Birch–Murnaghan equations of state of second and third order

The result links the pressure P on a crystal to its volume V at fixed temperature, through three zero-pressure quantities: the volume V₀, the bulk modulus K₀ and its pressure derivative K₀′. With the strain

f = ½[(V₀/V)^(2/3) − 1]

the third-order equation reads

P = 3K₀ f (1 + 2f)^(5/2) [1 + (3/2)(K₀′ − 4) f],

and the second-order equation is the same expression with the square bracket replaced by 1. We derive both from a truncated free energy, find what each truncation forces on the solid, and then compress a model of MgO to 100 GPa.

1. Premises and conventions

(a) A fixed amount of a cubic crystal is under hydrostatic pressure at constant temperature T. It stays in one cubic phase, so its deformation is the same along all directions.

(b) F(V) is the Helmholtz energy at this T. Pressure counts as positive in compression, and P = −dF/dV. All derivatives below are taken at constant T.

(c) The bulk modulus is K = −V dP/dV. A prime on K means a derivative with respect to pressure: K′ = dK/dP and K″ = d²K/dP². The subscript 0 marks values at P = 0, and K₀ > 0.

(d) The zero of energy is set by F(V₀) = 0. A constant added to F drops out of P, so this choice costs nothing.

(e) F is a polynomial in f. "Second order" means that it ends at f², "third order" that it ends at f³. This premise defines the two models.

2. The strain

Let a short line in the crystal have length L₀ at V₀ and length L at V. By (a) every line scales by the same factor, so L₀/L = (V₀/V)^(1/3).

The Eulerian strain e refers the change of squared length to the deformed state:

L² − L₀² = 2e L².

Dividing by 2L² gives e = ½[1 − (V₀/V)^(2/3)]. This is negative in compression. We therefore use f = −e, which is positive in compression and is the f defined above.

Solving for the volume gives

1 + 2f = (V₀/V)^(2/3),  V = V₀ (1 + 2f)^(−3/2).  (1)

Differentiating (1) by the chain rule gives

dV/df = −3V₀ (1 + 2f)^(−5/2).  (2)

Both relations are pure geometry. No property of the solid has entered except its isotropic deformation.

3. From energy to pressure

By premise (e), at third order,

F = a₀ + a₁f + a₂f² + a₃f³.

Two coefficients vanish at once:

• a₀ = 0, because F(V₀) = 0 and V = V₀ means f = 0.
• a₁ = 0, because P = 0 at V₀. There dF/dV = 0, and since dV/df is finite, dF/df = (dF/dV)(dV/df) = 0 as well.

The pressure follows from the chain rule and (2):

P = −(dF/df)/(dV/df) = [(1 + 2f)^(5/2)/(3V₀)] (2a₂f + 3a₃f²).  (3)

The factor (1 + 2f)^(5/2) comes from the geometry. We keep it whole and do not expand it in f, so that P remains the derivative of the chosen F.

4. From pressure to bulk modulus

Inserting (1) and (2) into K = −V dP/dV gives

K = −V (dP/df)/(dV/df) = ⅓(1 + 2f) dP/df.  (4)

At f = 0, equation (3) has the slope dP/df = 2a₂/(3V₀). Equation (4) then gives K₀ = 2a₂/(9V₀), or

a₂ = (9/2)K₀V₀.  (5)

For the cubic coefficient we introduce the pure number b = a₃/(3K₀V₀). With (5), equation (3) becomes

P = 3K₀ (1 + 2f)^(5/2) (f + bf²).  (6)

The product rule gives

dP/df = 3K₀ [(1 + 2f)^(5/2)(1 + 2bf) + 5(1 + 2f)^(3/2)(f + bf²)].

Taking out (1 + 2f)^(3/2) leaves the bracket

(1 + 2f)(1 + 2bf) + 5f + 5bf² = 1 + (7 + 2b)f + 9bf².

Equation (4) supplies one more factor 1 + 2f, so that

K = K₀ (1 + 2f)^(5/2) [1 + (7 + 2b)f + 9bf²].  (7)

5. Fixing b by K₀′

Since K and P are both functions of f, K′ = (dK/df)/(dP/df). At f = 0:

• (7) gives dK/df = K₀(5 + 7 + 2b) = K₀(12 + 2b). The 5 comes from the power 5/2 of 1 + 2f.
• (6) gives dP/df = 3K₀.

Hence K₀′ = (12 + 2b)/3 = 4 + 2b/3, and

b = (3/2)(K₀′ − 4),  a₃ = 3K₀V₀b = (9/2)K₀V₀(K₀′ − 4).  (8)

6. The two equations of state

Third order. Inserting (5) and (8) into the energy and into (6) gives

F = (9/2)K₀V₀ f² [1 + (K₀′ − 4)f],  (9)

P = 3K₀ f (1 + 2f)^(5/2) [1 + (3/2)(K₀′ − 4)f].  (10)

The factor 3/2 in (10) is absent from (9). It arises because differentiation multiplies f³ by 3 and f² by 2.

With 2f = (V₀/V)^(2/3) − 1, the same pressure written in volumes is

P = (3K₀/2) [(V₀/V)^(7/3) − (V₀/V)^(5/3)] {1 + (3/4)(K₀′ − 4)[(V₀/V)^(2/3) − 1]}.  (11)

Second order. Ending the energy at f² means a₃ = 0, hence b = 0. Then

F = (9/2)K₀V₀ f²,  P = 3K₀ f (1 + 2f)^(5/2),  (12)

and (8) forces K₀′ = 4. Conversely, setting K₀′ = 4 in (10) gives (12). The second-order equation therefore has two parameters, V₀ and K₀, while the third-order equation has three.

7. Where the 4 comes from

The value 4 belongs to the choice of strain. To see this, truncate the energy at second order in the Lagrangian strain, which refers the change of squared length to the undeformed state:

η = ½[(V/V₀)^(2/3) − 1],  F = (9/2)K₀V₀ η².

Now V = V₀(1 + 2η)^(3/2) and dV/dη = 3V₀(1 + 2η)^(1/2). The steps of sections 3 and 4 give

P = −3K₀ η (1 + 2η)^(−1/2),
K = K₀ (1 + η)(1 + 2η)^(−1/2).

At η = 0 the modulus is again K₀. Its slope is dK/dη = K₀(1 − 1) = 0, while dP/dη = −3K₀ is not zero. So this quadratic energy forces K₀′ = 0. Two quadratic energies with the same V₀ and K₀ thus disagree about K₀′, and neither value has been derived from the bonding in the crystal.

8. What the third-order truncation forces

The third-order energy leaves K₀′ free but fixes K₀″. To find it, expand (7) and the slope of (6) about f = 0:

dK/df = K₀ [(12 + 2b) + (85 + 38b)f + …],
dP/df = 3K₀ [1 + (10 + 2b)f + …].

Their ratio, to first order in f, is

K′ = ⅓ [(12 + 2b) − (35 + 6b + 4b²)f + …],

because 85 + 38b − (12 + 2b)(10 + 2b) = −(35 + 6b + 4b²). Dividing the slope of K′ in f by dP/df = 3K₀ gives

K₀″ = −(35 + 6b + 4b²)/(9K₀) = −[(K₀′ − 3)(K₀′ − 4) + 35/9]/K₀.  (13)

Since 4b² + 6b + 35 = (2b + 3/2)² + 131/4 is positive, K₀″ is negative for every real K₀′.

An additional f⁴ term in the energy would enter P first at f³ and K first at f². It would leave K₀ and K₀′ as they are and change K₀″. This is the freedom given up by stopping at f³.

9. Solving for the volume at a given pressure

Equation (10) gives P directly from V. The reverse needs a root in f, and we must know that there is one root to find.

Take K₀′ ≥ 4, so that b ≥ 0, and f ≥ 0. Then every term in the bracket of (7) is non-negative and the first is 1, so K > 0. By (4), dP/df = 3K/(1 + 2f) is positive too. The pressure rises steadily from zero and grows without bound, so each P > 0 belongs to one f > 0.

For K₀′ < 4 the bracket of (7) is a quadratic that equals 1 at f = 0 and has a negative leading coefficient. It has one positive root. On compression, the model satisfies the stability condition K > 0 up to that strain and violates it beyond.

The order of the two curves also follows. For K₀′ > 4 and f > 0 the square bracket in (10) exceeds 1. At equal strain the third-order pressure is then higher than the second-order pressure with the same K₀. At equal pressure the third-order crystal is compressed less.

How does the gap between the two equations grow with compression? The figure shows P/K₀ against V/V₀ for the second-order equation and for the third-order equation with K₀′ = 5 and K₀′ = 6, all with the same V₀ and K₀. The curves start from V/V₀ = 1 with the same slope and fan out as the volume falls, with the higher pressure for the larger K₀′.

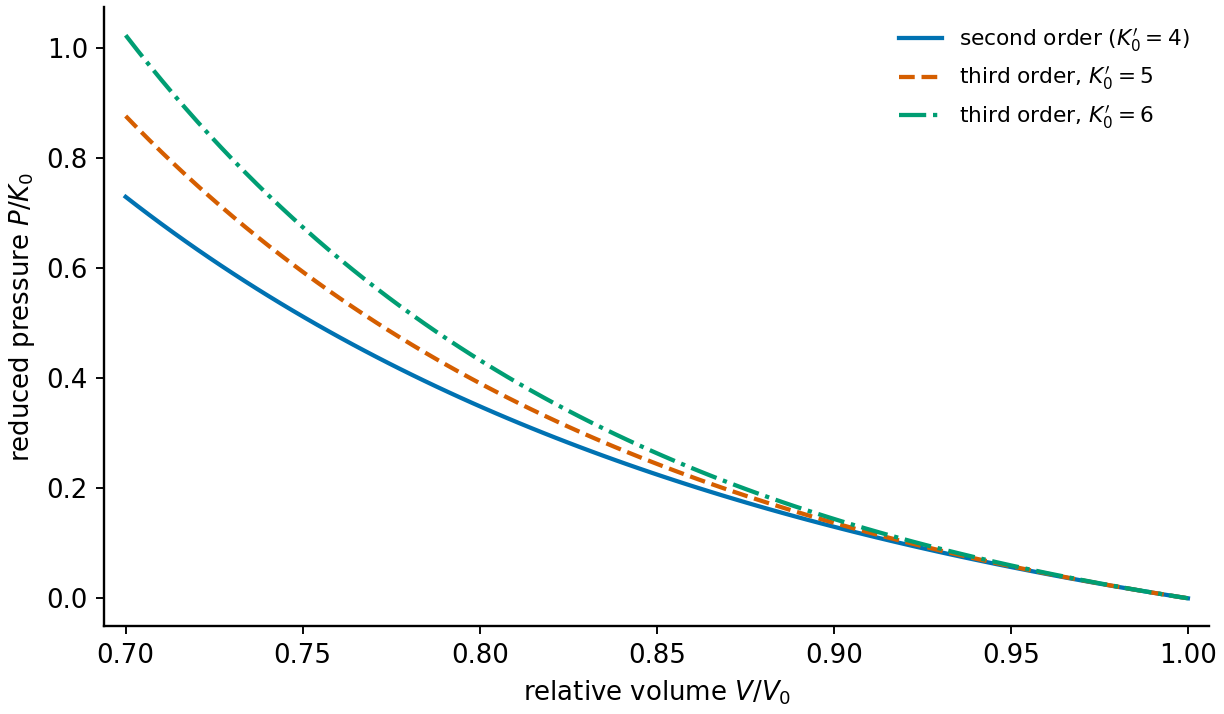

10. Illustration: a model of MgO at 100 GPa

Zero-pressure modulus. For a cubic crystal under a small equal strain ε along the three axes, Hooke's law gives the stress −P = (C₁₁ + 2C₁₂)ε along each axis. The relative volume change is 3ε to first order. Hence

K₀ = (C₁₁ + 2C₁₂)/3.

The values compiled by Råsander (2015) for rock-salt MgO are C₁₁ = 306 GPa and C₁₂ = 95 GPa, with no temperature stated. They give K₀ = 165.3 GPa. We assume that this is the isothermal modulus at the temperature of the isotherm. We also assume K₀′ = 4.2, which makes b = 0.30. The compressions below are therefore results of the model.

Equation to solve. Dividing (10) by 3K₀ gives

f (1 + 2f)^(5/2) (1 + bf) = P/(3K₀) = 0.2016.

The second-order case has b = 0. Section 9 guarantees one positive root in both cases. Solving numerically, then using (1) for the volume and (7) for the modulus, we find:

Second order (K₀′ = 4)
  f = 0.1185
  V/V₀ = 0.7269
  K = 515 GPa

Third order (K₀′ = 4.2)
  f = 0.1158
  V/V₀ = 0.7317
  K = 533 GPa

Check by hand. For the third-order root, (1 + 2f)^(5/2) = 1.683 and 1 + bf = 1.035. Multiplying these two factors by 3K₀f = 57.42 GPa returns the pressure of 100 GPa, up to the rounding of the printed digits.

As section 9 requires, the third-order volume is the larger one. The two values of V/V₀ differ by 0.0048. In this model, that is the effect on the volume at 100 GPa of raising K₀′ from 4 to 4.2 at fixed K₀.